# Mott lobes from decoupling the hopping: a wrong attempt and its repair

In the mean-field approximation, decoupling the hopping of lattice bosons reduces the boundary of the Mott insulator to a correlation function of a single site. The attempt in Section 2 is **wrong**: it drops the Bose factors $n$ and $n+1$ from that function and puts the tip of every Mott lobe at $U/(zJ)=4$. Section 1 is shared by the wrong attempt and the mended derivation. At each **Predict**, write down an answer before reading on.

## 1. Model and decoupling

Take the Bose–Hubbard Hamiltonian, with the chemical potential $\mu$ included:

$$H=-\sum_{ij}J_{ij}\,b_i^\dagger b_j+\sum_i\left[\frac U2\,\hat n_i(\hat n_i-1)-\mu\hat n_i\right].$$

Here $[b_i,b_j^\dagger]=\delta_{ij}$, $\hat n_i=b_i^\dagger b_i$ and $U>0$. The matrix $J_{ij}$ equals $J>0$ for nearest neighbours and zero otherwise. On a periodic simple cubic lattice of spacing $d$, with $z=6$ neighbours, its eigenvalues are $J_{\mathbf k}=2J\sum_{\nu=1}^3\cos k_\nu d$. The largest is $zJ$, at $\mathbf k=0$.

At $J=0$ a site with $n$ bosons has energy $E_n=\tfrac12Un(n-1)-\mu n$. Adding a particle or making a hole costs

$$\Delta_p=E_{n+1}-E_n=Un-\mu,\qquad \Delta_h=E_{n-1}-E_n=\mu-U(n-1),$$

so $\Delta_p+\Delta_h=U$. We take an integer $n\ge1$ and $U(n-1)<\mu<Un$, which makes both costs positive and $|n\rangle$ the ground state of the site. The $n$th **Mott lobe** is the region of the $(\mu,J)$ plane, growing out of this interval, in which the insulator with $n$ bosons per site is stable.

Let imaginary time $\tau$ have period $\beta=1/(k_BT)$, and take $\beta\to\infty$. The coherent-state path integral is

$$Z=\int\mathcal Db^*\mathcal Db\;\exp\Big(-S_0+\int d\tau\sum_{ij}J_{ij}b_i^*b_j\Big),$$

$$S_0=\sum_i\int d\tau\left[b_i^*\partial_\tau b_i-\mu|b_i|^2+\frac U2|b_i|^4\right],$$

with $b^*$ one time slice later than $b$ in each term of the Hamiltonian.

> **Predict.** Which term must be removed to make the integral over $b$ a product over sites, and what removes it?

The hopping term couples the sites, and a Gaussian integral removes it. For a mode with $J_{\mathbf k}>0$, with the time step absorbed into $J_{\mathbf k}$, completing the square gives

$$e^{J_{\mathbf k}|b|^2}=\int\frac{d\,\mathrm{Re}\,\psi\;d\,\mathrm{Im}\,\psi}{\pi J_{\mathbf k}}\;e^{-|\psi|^2/J_{\mathbf k}+\psi^*b+b^*\psi}.$$

For $J_{\mathbf k}<0$ the same exponent results after both integration contours are rotated onto the imaginary axis, and a mode with $J_{\mathbf k}=0$ needs no auxiliary field. This Hubbard–Stratonovich transformation leaves the action

$$S[\psi]=\int d\tau\sum_{ij}\psi_i^*(J^{-1})_{ij}\psi_j-\sum_i\ln\Big\langle e^{\int d\tau\,(\psi_i^*b_i+b_i^*\psi_i)}\Big\rangle_0 ,$$

where the average is taken with $S_0$.

> **Predict.** Which averages survive when the logarithm is expanded to second order in $\psi$?

An isolated site conserves its particle number, so $\langle b\rangle_0$ and $\langle bb\rangle_0$ vanish. What remains is the time-ordered function

$$C(\tau)=\langle T_\tau\,b(\tau)b^\dagger(0)\rangle_0,\qquad \chi(i\omega)=\int_{-\infty}^{\infty}d\tau\,e^{i\omega\tau}C(\tau).$$

With orthonormal Fourier modes proportional to $e^{i\mathbf k\cdot\mathbf x-i\omega\tau}$, where $\omega$ is an energy, the quadratic action is

$$S_2=\sum_{\mathbf k,\omega}\left[\frac1{J_{\mathbf k}}-\chi(i\omega)\right]|\psi_{\mathbf k\omega}|^2. \tag{1}$$

Each mode contributes a factor $1/[1-J_{\mathbf k}\chi(i\omega)]$ to $Z$. Inserting number states shows that $C(\tau)\ge0$, so $|J_{\mathbf k}\chi(i\omega)|\le zJ\chi(0)$. No factor diverges while $zJ\chi(0)<1$, and that of the static uniform mode diverges when

$$\frac1{zJ}=\chi(0). \tag{2}$$

We adopt the mean-field premises: the superfluid order parameter $\psi$ grows continuously from zero, and fluctuations acting through the higher powers of $\psi$ are dropped. Under these premises (2) is the boundary of the lobe.

## 2. The wrong attempt

**The lines labelled W are wrong.** Treat $b^\dagger$ and $b$ as steps up and down the ladder of number states:

$$b^\dagger|n\rangle=|n+1\rangle,\qquad b|n\rangle=|n-1\rangle. \tag{W1}$$

For $\tau>0$ the intermediate state has an extra particle, and for $\tau<0$ it has a hole. With the step function $\theta$,

$$C_{\rm w}(\tau)=\theta(\tau)\,e^{-\Delta_p\tau}+\theta(-\tau)\,e^{\Delta_h\tau}. \tag{W2}$$

Integration over the two half-axes gives

$$\chi_{\rm w}(i\omega)=\frac1{\Delta_p-i\omega}+\frac1{\Delta_h+i\omega}. \tag{W3}$$

> **Predict.** Put (W3) into (2). What shape is the lobe, and where is its tip?

Since $\Delta_p+\Delta_h=U$, the boundary is the parabola $zJ=\Delta_h(U-\Delta_h)/U$. At fixed $J$ its two branches are separated in $\mu$ by $\sqrt{U^2-4UzJ}$. They meet at

$$\frac{\mu}{U}=n-\frac12,\qquad \frac U{zJ}=4\qquad\text{(wrong)}. \tag{W4}$$

## 3. The symptom

According to (W4), all lobes have the same height: the filling has dropped out of the critical ratio. The place to look is therefore the function that should carry the filling, $C(\tau)$.

> **Predict.** What values must $C(\tau)$ take just before and just after $\tau=0$, whatever $U$ and $\mu$ are within the lobe?

Time ordering gives $C(0^-)=\langle b^\dagger b\rangle_0$ and $C(0^+)=\langle bb^\dagger\rangle_0$. Hence

$$C(0^-)=n,\qquad C(0^+)-C(0^-)=\langle[b,b^\dagger]\rangle_0=1. \tag{3}$$

Line (W2) has $C_{\rm w}(0^-)=C_{\rm w}(0^+)=1$. It reports one boson per site in every lobe, which fails the first test for $n\ge2$. It also has no jump, which fails the second test for every $n$, including unit filling. **The missing jump gives the attempt away: its operators have a vanishing commutator in the state $|n\rangle$, so they do not describe bosons.**

## 4. The faulty line

> **Predict.** Which is the first line to contradict $[b,b^\dagger]=1$?

It is (W1); the later W lines follow from it without further error. The squared norm of $b|n\rangle$ is $\langle n|b^\dagger b|n\rangle=n$, and that of $b^\dagger|n\rangle$ is $\langle n|bb^\dagger|n\rangle=n+1$. Line (W1) sets both to one. With phases chosen to make the matrix elements positive, it must read

$$b^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle,\qquad b|n\rangle=\sqrt n\,|n-1\rangle. \tag{4}$$

## 5. The mended derivation

> **Predict.** Does $C(\tau)$ acquire the square roots in (4), or their squares?

Each branch of $C$ leaves $|n\rangle$ and returns to it, so each matrix element enters twice:

$$C(\tau)=\theta(\tau)\,(n+1)\,e^{-\Delta_p\tau}+\theta(-\tau)\,n\,e^{\Delta_h\tau}.$$

Both conditions in (3) now hold. The transform is

$$\chi(i\omega)=\frac{n+1}{\Delta_p-i\omega}+\frac n{\Delta_h+i\omega}, \tag{5}$$

and (2) becomes

$$\boxed{\frac1{zJ}=\frac{n+1}{Un-\mu}+\frac n{\mu-U(n-1)}} \tag{6}$$

Clearing the denominators gives $\Delta_h^2-(U-zJ)\Delta_h+nUzJ=0$. From $J=0$ up to the first zero of the square root below, the upper and lower edges of the lobe are therefore

$$\mu_\pm=U\left(n-\tfrac12\right)-\frac{zJ}2\pm\frac12\sqrt{U^2-2(2n+1)UzJ+(zJ)^2}. \tag{7}$$

> **Predict.** Find the slopes of the two edges at small $J$ without a path integral.

By (4), an extra particle moves between sites of the insulator with amplitude $-(n+1)J$, and a hole with amplitude $-nJ$. First-order degenerate perturbation theory puts their band minima at $\Delta_p-(n+1)zJ$ and $\Delta_h-nzJ$. These vanish at

$$\mu_+=Un-(n+1)zJ,\qquad \mu_-=U(n-1)+nzJ,$$

which is the expansion of (7) to first order in $J$. The wrong parabola has $1$ in place of both $n+1$ and $n$.

> **Predict.** Does the tip lie above or below the midpoint $\mu=U(n-\tfrac12)$?

The tip has the largest $J$ and hence the smallest $\chi(0)$. Setting $\partial\chi(0)/\partial\mu=0$ gives $(n+1)/\Delta_p^2=n/\Delta_h^2$, so

$$\Delta_p=\frac{U\sqrt{n+1}}{\sqrt n+\sqrt{n+1}},\qquad \Delta_h=\frac{U\sqrt n}{\sqrt n+\sqrt{n+1}}.$$

Because $\Delta_h<\Delta_p$, the tip lies below the midpoint. Substitution into (6) gives $U/(zJ)=(\sqrt n+\sqrt{n+1})^2$, that is,

$$\boxed{\frac U{zJ}\bigg|_{\rm tip}=2n+1+2\sqrt{n(n+1)},\qquad \frac\mu U\bigg|_{\rm tip}=\sqrt{n(n+1)}-1} \tag{8}$$

The critical ratios for $n=1,2,3$ are 5.83, 9.90 and 13.9. Since $n<\sqrt{n(n+1)}<n+\tfrac12$, the ratio in (8) exceeds that in (W4) by a factor between $n+\tfrac14$ and $n+\tfrac12$.

## 6. The linear time derivative

Expand (1) in $\omega$ and $\mathbf k$, using $\partial_\tau\to-i\omega$ and $J_{\mathbf k}=zJ-Jd^2k^2+\dots$:

$$S_2=\int d\tau\int\frac{d^3x}{d^3}\left[r|\psi|^2+K_1\psi^*\partial_\tau\psi+K_2|\partial_\tau\psi|^2+\frac{d^2}{z^2J}|\nabla\psi|^2+\dots\right],$$

$$r=\frac1{zJ}-\chi(0),\qquad K_1=\frac{n+1}{\Delta_p^2}-\frac n{\Delta_h^2},\qquad K_2=\frac{n+1}{\Delta_p^3}+\frac n{\Delta_h^3}.$$

> **Predict.** Where on the boundary does $K_1$ vanish? Could this have exposed the slip?

In (5), $\mu$ and $\omega$ enter through the combination $\mu+i\omega$. It follows that

$$K_1=\frac{\partial\chi(0)}{\partial\mu}=-\frac{\partial r}{\partial\mu}.$$

Thus **the linear time-derivative term vanishes at the tip**, and the leading time derivative there is the term with $K_2>0$. Line (W3) also depends on $\mu+i\omega$, so its linear term vanishes at its own misplaced tip. This test would not have exposed the slip.

The coefficient $K_1$ also fixes where a gas at integer filling crosses the boundary. For static uniform $\psi$ the grand potential per site is $\Omega=E_n+r|\psi|^2+O(|\psi|^4)$. At the stationary value of $\psi$ the filling is

$$-\frac{\partial\Omega}{\partial\mu}=n+K_1|\psi|^2+O(|\psi|^4).$$

Keeping it equal to $n$ as $\psi$ grows from zero requires $K_1=0$. A gas held at integer filling therefore crosses the boundary at the tip.

## 7. The size of the error for rubidium-87

Take $^{87}$Rb atoms of mass $m=$ 87 amu at unit filling, $n=1$, in the cubic potential $V_0\sum_\nu\sin^2(\pi x_\nu/d)$ with $d=$ 500 nm. Give them a contact interaction of strength $4\pi\hbar^2a/m$ with an assumed scattering length $a=$ 5 nm. The critical depths and frequencies below belong to this model.

Write $V_0=sE_R$, where the recoil energy $E_R=\pi^2\hbar^2/(2md^2)$ corresponds to $E_R/h=$ 2.29 kHz. Keep the lowest band and define the model's $U$ and $J$ by their leading deep-lattice forms.

For $U$, use the harmonic ground state $w$ of one well, with $|w|^2\propto e^{-|\mathbf x|^2/\ell^2}$ and $\ell=d/(\pi s^{1/4})$:

$$U=\frac{4\pi\hbar^2a}{m}\int|w|^4\,d^3x=\sqrt{8\pi}\,\frac ad\,E_R\,s^{3/4}.$$

For $J$, use one quarter of the width of the lowest one-dimensional band, as given by the large-$s$ asymptotics of Mathieu's equation:

$$J=\frac4{\sqrt\pi}\,E_R\,s^{3/4}e^{-2\sqrt s}.$$

Dividing and solving for the critical depth gives

$$\frac UJ=\frac{\pi a}{\sqrt2\,d}\,e^{2\sqrt s},\qquad s_c=\frac14\ln^2\!\left[\frac{\sqrt2\,d}{\pi a}\left(\frac UJ\right)_{\rm tip}\right]. \tag{9}$$

> **Predict.** Is the relative error in the critical depth larger or smaller than that in $U/J$?

| At the tip, $n=1$ | Wrong, from (W4) | Mended, from (8) |
|---|---|---|
| $U/(zJ)$ | 4 | 5.83 |
| $U/J$ | 24 | 35.0 |
| $\mu/U$ | 1/2 | 0.414 |
| $s_c$ | 12.2 | 13.5 |
| $U/h$ in Hz | 750 | 812 |
| $J/h$ in Hz | 31.3 | 23.2 |

At $n=1$ the hole factor equals one, so the whole error comes from losing the factor 2 in the particle term. The critical $U/J$ comes out 31.4 % too low; equivalently, the critical $J$ at fixed $U$ is 45.7 % too high.

The relative error in the depth is smaller, because (9) depends logarithmically on $U/J$. The wrong depth is too shallow by 1.35 $E_R$, or 9.97 %. In terms of $\sqrt{s_c}$ the shift is $\tfrac12\ln[(3+2\sqrt2)/4]=$ 0.188, independent of $a$, $d$ and $m$.

> **Predict.** Set the depth to $s=$ 13. Which phase does each calculation give?

Equation (9) gives $U/(zJ)=$ 5.01, which lies between the two critical ratios. The wrong attempt reports a Mott insulator, stable over an interval of $\mu$ of width $h\times$ 354 Hz. In the mended calculation the smallest value of $zJ\chi(0)$ over $0<\mu<U$ is 1.16, which exceeds one. Then $r<0$ throughout the interval, the state $\psi=0$ is unstable, and the model gas at unit filling is superfluid under the mean-field premises.

The two verdicts at $s=$ 13 can be read off the $n=1$ lobe, plotted from the mended boundary (6) and from the wrong parabola of Section 2, with the insulator below each curve. This depth is the horizontal line $zJ/U=$ 0.199, which cuts through the wrong lobe but passes above the mended one. Restoring the factor 2 in the particle term lowers the tip from $zJ/U=1/4$ to 0.172 and moves it from $\mu/U=1/2$ to 0.414.

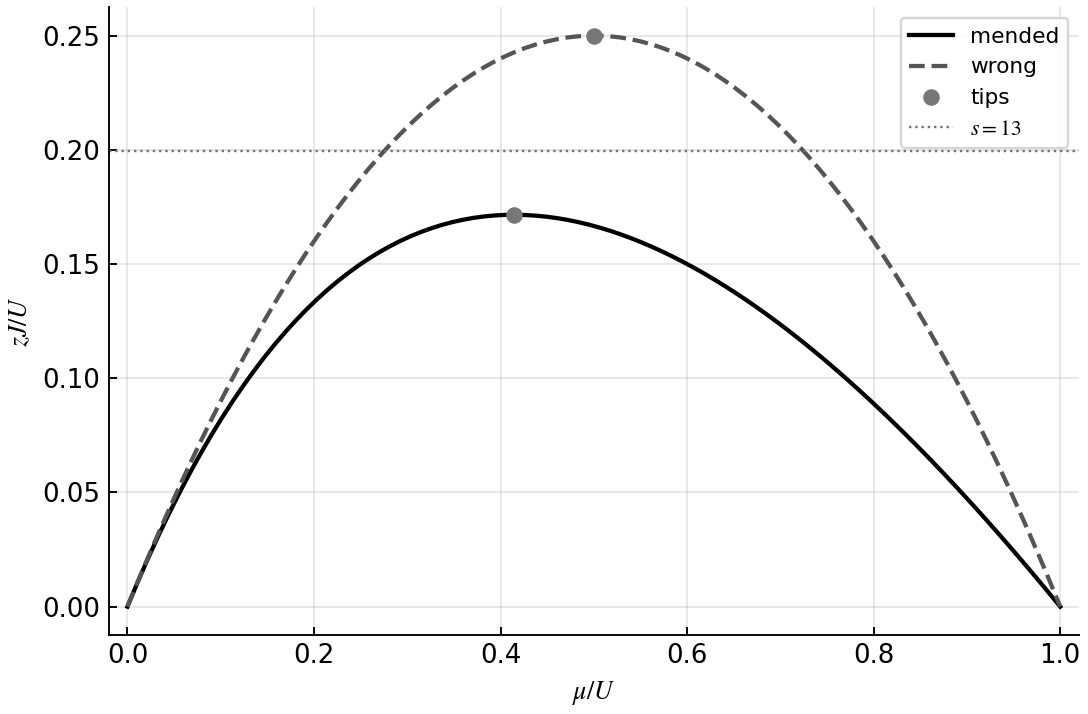

